# When to fire a sense amplifier: a two-node model

A read begins with a bit-line voltage difference that grows from zero. A latch then amplifies this difference to a usable output. Early firing gives the latch a small signal and a long regeneration. Late firing spends time on the bit lines. For a difference that grows at constant slope $s$, a latch with adverse offset $V_{os}$ and a regeneration time constant $T$, the total delay is least when the difference at firing is

$$D^*=V_{os}+sT .$$

The net initial signal, after subtraction of the offset, is then $sT$. Two capacitors and two linear transconductors suffice to show this in closed form.

## The model

Node 1 has voltage $v_1$ and node 2 has voltage $v_2$. The correct output has $v_1>v_2$. The read has two phases.

**Waiting.** The transconductors are off and each node follows its bit line. Both lines start at the precharge voltage $V_P$. The first stays there and the second falls at the rate $s$. Time $t$ is counted from the start of this fall, so the difference is

$$D(t)=v_1-v_2=st .$$

**Regeneration.** At the firing instant $t_f$, ideal switches isolate the nodes from the bit lines without injecting charge, and the transconductors turn on at once. Each node has capacitance $C$. With $\tau=t-t_f$,

$$C\frac{dv_1}{d\tau}=-g_m(v_2-M_1),\qquad
C\frac{dv_2}{d\tau}=-g_m(v_1-M_2).$$

Here $g_m>0$ is the transconductance. $M_1$ and $M_2$ are the trip voltages of the transconductors that drive nodes 1 and 2. The equations are taken as linear throughout the read.

The bit-line slope is 0.5 mV/ps. The other parameters belong to the model and are assumed:

| Assumed parameter | Value |
|---|---:|
| Node capacitance $C$ | 2 fF |
| Transconductance $g_m$ | 0.2 mA/V |
| Trip voltage $M_1$ | 385 mV |
| Trip voltage $M_2$ | 415 mV |
| Precharge voltage $V_P$ | 700 mV |
| Required output difference $V_o$ | 300 mV |

## Solving the latch

Both derivatives vanish at $v_1=M_2$, $v_2=M_1$. Measure the voltages from this equilibrium: $w_1=v_1-M_2$ and $w_2=v_2-M_1$. With $T=C/g_m$,

$$\frac{d}{d\tau}\begin{pmatrix}w_1\\w_2\end{pmatrix}
=\frac1T\begin{pmatrix}0&-1\\-1&0\end{pmatrix}
\begin{pmatrix}w_1\\w_2\end{pmatrix}.$$

The square of the matrix is the identity, so its exponential series separates into hyperbolic functions:

$$\begin{aligned}
w_1(\tau)&=w_1(0)\cosh(\tau/T)-w_2(0)\sinh(\tau/T),\\
w_2(\tau)&=w_2(0)\cosh(\tau/T)-w_1(0)\sinh(\tau/T).
\end{aligned}$$

Adding and subtracting these lines gives the two modes:

$$w_1+w_2\propto e^{-\tau/T},\qquad w_1-w_2\propto e^{\tau/T}.$$

The common mode decays and the difference mode grows. Let $d=v_1-v_2$ and define

$$V_{os}=M_2-M_1 .$$

Since $w_1-w_2=d-V_{os}$, a latch fired at difference $D$ follows

$$d(\tau)=V_{os}+(D-V_{os})e^{\tau/T}.$$

For $V_{os}>0$ the offset is adverse. The correct decision requires $D>V_{os}$. At $D=V_{os}$ the difference stays constant, and below it the difference moves in the wrong direction.

The assumed parameters give $V_{os}=$ 30 mV and $T=$ 10 ps.

## Minimising the total delay

The output is complete when $d=V_o$. Write the net initial signal as $x=D-V_{os}$ and the net final signal as $A=V_o-V_{os}$. For $0<x\le A$, the latch solution gives

$$t_{reg}=T\ln\frac{A}{x}.$$

The bit lines need $t_f=(V_{os}+x)/s$ to produce the initial signal. The total delay is therefore

$$t_{tot}(x)=\frac{V_{os}+x}{s}+T\ln\frac{A}{x}.$$

Its first two derivatives are

$$\frac{dt_{tot}}{dx}=\frac1s-\frac Tx,\qquad
\frac{d^2t_{tot}}{dx^2}=\frac{T}{x^2}>0 .$$

The first derivative vanishes at $x^*=sT$, and the positive second derivative makes this the unique minimum, provided that $sT\le A$. Thus

$$D^*=V_{os}+sT,\qquad t_f^*=\frac{V_{os}}s+T,$$

$$t_{min}=\frac{V_{os}}s+T+T\ln\frac{V_o-V_{os}}{sT}.$$

If $sT>A$, the delay falls over the whole interval $0<x\le A$. The least delay then lies at $x=A$, where the bit lines themselves supply the required output and no regeneration time remains.

The required output $V_o$ enters the minimum delay but not $D^*$. Raising the net final signal from $A$ to $A'$ adds regeneration time $T\ln(A'/A)$, and this addition does not depend on the firing instant.

## The numbers

The net signal at the optimum is $sT=$ 5 mV, which is below $A=$ 270 mV, so the interior minimum applies. The latch fires at a difference of 35 mV, after 70 ps. Regeneration takes a further 39.9 ps, for a total of 109.9 ps.

Waiting takes longer as the difference at firing increases, whereas regeneration takes less time; the figure shows both times and their sum for $s=$ 0.5 mV/ps, $T=$ 10 ps, $V_{os}=$ 30 mV and $V_o=$ 300 mV. To the left of $D^*$ the fall in regeneration time outweighs the added wait, and to the right the added wait outweighs it, so the total delay is least at $D^*$.

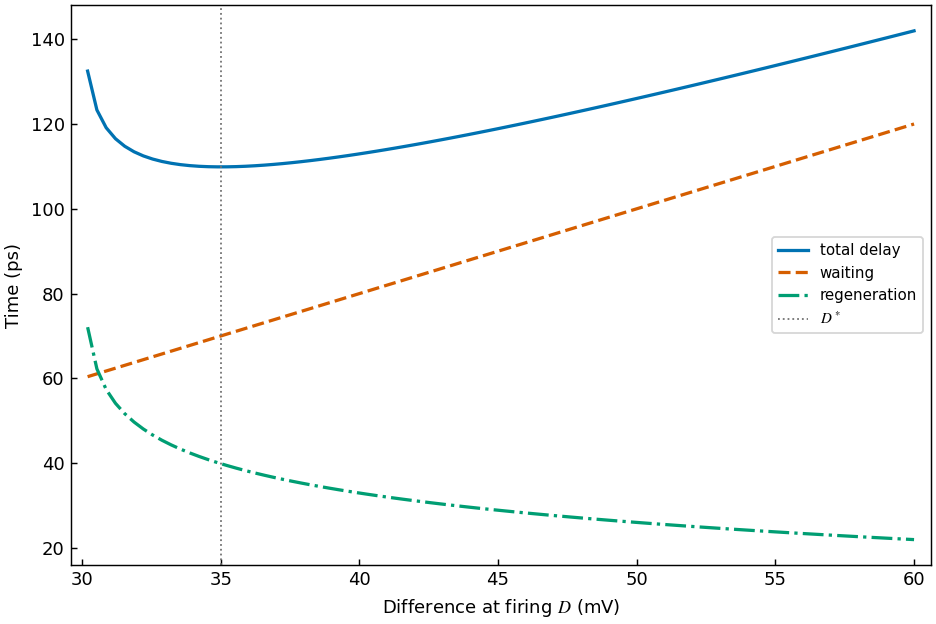

Other firing points give:

| Net signal $x$ | Difference at firing (mV) | Wait (ps) | Regeneration (ps) | Total (ps) | Excess (ps) |
|---|---:|---:|---:|---:|---:|
| $sT/2$ | 32.5 | 65.0 | 46.8 | 111.8 | 1.9 |
| $sT$ | 35.0 | 70.0 | 39.9 | 109.9 | 0 |
| $2sT$ | 40.0 | 80.0 | 33.0 | 113.0 | 3.1 |
| $4sT$ | 50.0 | 100.0 | 26.0 | 126.0 | 16.1 |

The node voltages confirm the optimum row. At firing they are $V_P$ and $V_P-D^*$, or 700 mV and 665.0 mV. Inserting them in the hyperbolic solution gives $v_1=$ 555.2 mV and $v_2=$ 255.2 mV at the end of regeneration. Their difference is the required 300 mV.

## Comparison with the general statement

The general statement needs three premises:

1. Before firing, the difference grows as $D=st$.
2. After firing, the difference obeys $\dot d=(d-V_{os})/T$, with no further input from the bit lines.
3. The read ends at a fixed output difference $V_o$, with $V_o-V_{os}\ge sT$.

The two-node model meets all three. It also expresses the general parameters in circuit quantities:

| General quantity | Two-node model |
|---|---|
| Offset $V_{os}$ | $M_2-M_1$ |
| Time constant $T$ | $C/g_m$ |
| Optimum net signal $sT$ | $sC/g_m$ |

A direct numerical minimisation, with the regeneration time obtained by integrating $d\tau=T\,du/(u-V_{os})$ from $u=D$ to $u=V_o$, gives a firing difference of 35.00 mV. The general formula gives 35.00 mV.

A comparison of rates explains the agreement. At net signal $x$, waiting increases the signal at the rate $s$, while regeneration increases it at the rate $x/T$. Waiting is faster for $x<sT$, and regeneration is faster for $x>sT$. The best moment to change from one to the other is where the rates are equal:

$$\frac{x^*}{T}=s .$$

The same argument extends to a smooth waveform $D(t)$. Differentiating $t_f+T\ln[A/(D(t_f)-V_{os})]$ with respect to $t_f$ gives the condition for an interior minimum:

$$D(t_f^*)-V_{os}=T\,\dot D(t_f^*).$$

For constant slope, the right-hand side is $sT$.

## The cost of a timing error

Let the latch fire at $t_f^*+\varepsilon$, where negative $\varepsilon$ means early firing. The net signal is then $sT(1+\varepsilon/T)$. For $\varepsilon>-T$ and a net signal no larger than $A$, subtracting the minimum delay leaves

$$\Delta t=\varepsilon-T\ln\left(1+\frac{\varepsilon}{T}\right).$$

An early error costs more than a late error of equal size. To see this, set $\delta=|\varepsilon|/T$ with $0<\delta<1$. The early penalty minus the late penalty is

$$T\left[\ln\frac{1+\delta}{1-\delta}-2\delta\right].$$

The bracket is zero at $\delta=0$ and has derivative $2/(1-\delta^2)-2>0$, so it is positive. For an error of $T/2$, which is 5 ps here, the early penalty is 1.93 ps and the late penalty is 0.945 ps.

The margin against a wrong decision is also set by $T$. Firing early by $T$ reduces the net signal to zero, and firing earlier still reverses the decision.

## Many latches with one firing signal

Suppose that the offsets $v$ of many latches lie between $-V_{os}$ and $V_{os}$, with both limits attained, and that all latches share the same $s$, $T$, $V_o$ and firing instant. Every latch decides correctly if $D>V_{os}$. For $D<V_o$, the delay of one latch changes with its offset as

$$\frac{\partial}{\partial v}\left[\frac Ds+T\ln\frac{V_o-v}{D-v}\right]
=T\left(\frac1{D-v}-\frac1{V_o-v}\right)>0 .$$

The slowest latch is therefore the one with offset $V_{os}$. Minimising the worst delay gives the same rule, $D^*=V_{os}+sT$, with $V_{os}$ as the largest adverse offset to be covered.

## What a better circuit gains

Differentiate $t_{min}$ with respect to one parameter while the other parameters, including $V_o$, stay fixed. The firing instant is reoptimised at each value:

$$\frac{\partial t_{min}}{\partial V_{os}}=\frac1s-\frac{T}{V_o-V_{os}},\qquad
\frac{\partial t_{min}}{\partial T}=\ln\frac{V_o-V_{os}}{sT},\qquad
\frac{\partial t_{min}}{\partial s}=-\frac{t_f^*}{s}.$$

In the numerical model, a small reduction in offset saves 1.96 ps per mV. A small reduction in $T$ saves 3.99 ps per ps. A small fractional increase in slope saves that fraction of the 70 ps wait.

## Why isolation matters

Now let the bit lines stay connected after firing. Each has an assumed capacitance $C_B=$ 20 fF. The cell current is $I=s(C+C_B)=$ 11 µA, which produces the same slope $s$ before firing. With $T_c=(C+C_B)/g_m$, the net signal $u=d-V_{os}$ obeys

$$\frac{du}{d\tau}=\frac{u}{T_c}+s .$$

The cell now continues to contribute during regeneration. Starting from $u(0)=x$,

$$u(\tau)=(x+sT_c)e^{\tau/T_c}-sT_c .$$

For $-sT_c<x\le A$ and $x\ge-V_{os}$, the total delay and its derivative are

$$t_{tot}=\frac{V_{os}+x}{s}+T_c\ln\frac{A+sT_c}{x+sT_c},\qquad
\frac{dt_{tot}}{dx}=\frac{x}{s(x+sT_c)} .$$

The derivative changes from negative to positive at $x=0$. The optimum difference is thus $V_{os}$, without the additional $sT$. That addition comes from isolation: firing ends the bit-line contribution, so the latch must first be able to match its rate.

In this model, $T_c=$ 110 ps and the least connected delay is 255 ps. The isolated latch needs 110 ps. Its smaller capacitance more than repays the lost cell current for these parameters.

## Exercises

**1. Output conductance.** Add the current $-g(v_j-V_L)$ to each isolated node $j$, with common voltage $V_L$ and $0\le g<g_m$. Find the optimum firing difference for an assumed $g=$ 0.05 mA/V.

*Solution.* Subtracting the node equations gives

$$C\dot d=(g_m-g)d-g_m(M_2-M_1).$$

Hence $T_g=C/(g_m-g)$ and $V_{os,g}=g_m(M_2-M_1)/(g_m-g)$. The general rule yields

$$D_g^*=V_{os,g}+sT_g=\frac{g_m}{g_m-g}D^* .$$

The offset is 40 mV, the time constant is 13.3 ps, and the firing difference is 46.7 mV.

**2. A bit-line difference that levels off.** Return to $g=0$ and isolated nodes. Let $D(t)=D_\infty(1-e^{-t/\theta})$, with initial slope $s=D_\infty/\theta$ and an assumed limit $D_\infty=$ 200 mV. Find the optimum difference.

*Solution.* The slope at difference $D$ is $\dot D=(D_\infty-D)/\theta=s-D/\theta$. The waveform condition $D-V_{os}=T\dot D$ gives

$$D^*=\frac{V_{os}+sT}{1+T/\theta}.$$

Once $D>V_{os}$, the ratio $T\dot D/(D-V_{os})$ falls steadily from arbitrarily large values towards zero. The delay derivative, one minus this ratio, therefore changes sign once, from negative to positive, which proves a minimum. Here $\theta=$ 400 ps and $D^*=$ 34.1 mV. As $\theta\to\infty$ at fixed $s$, the result returns to $V_{os}+sT$.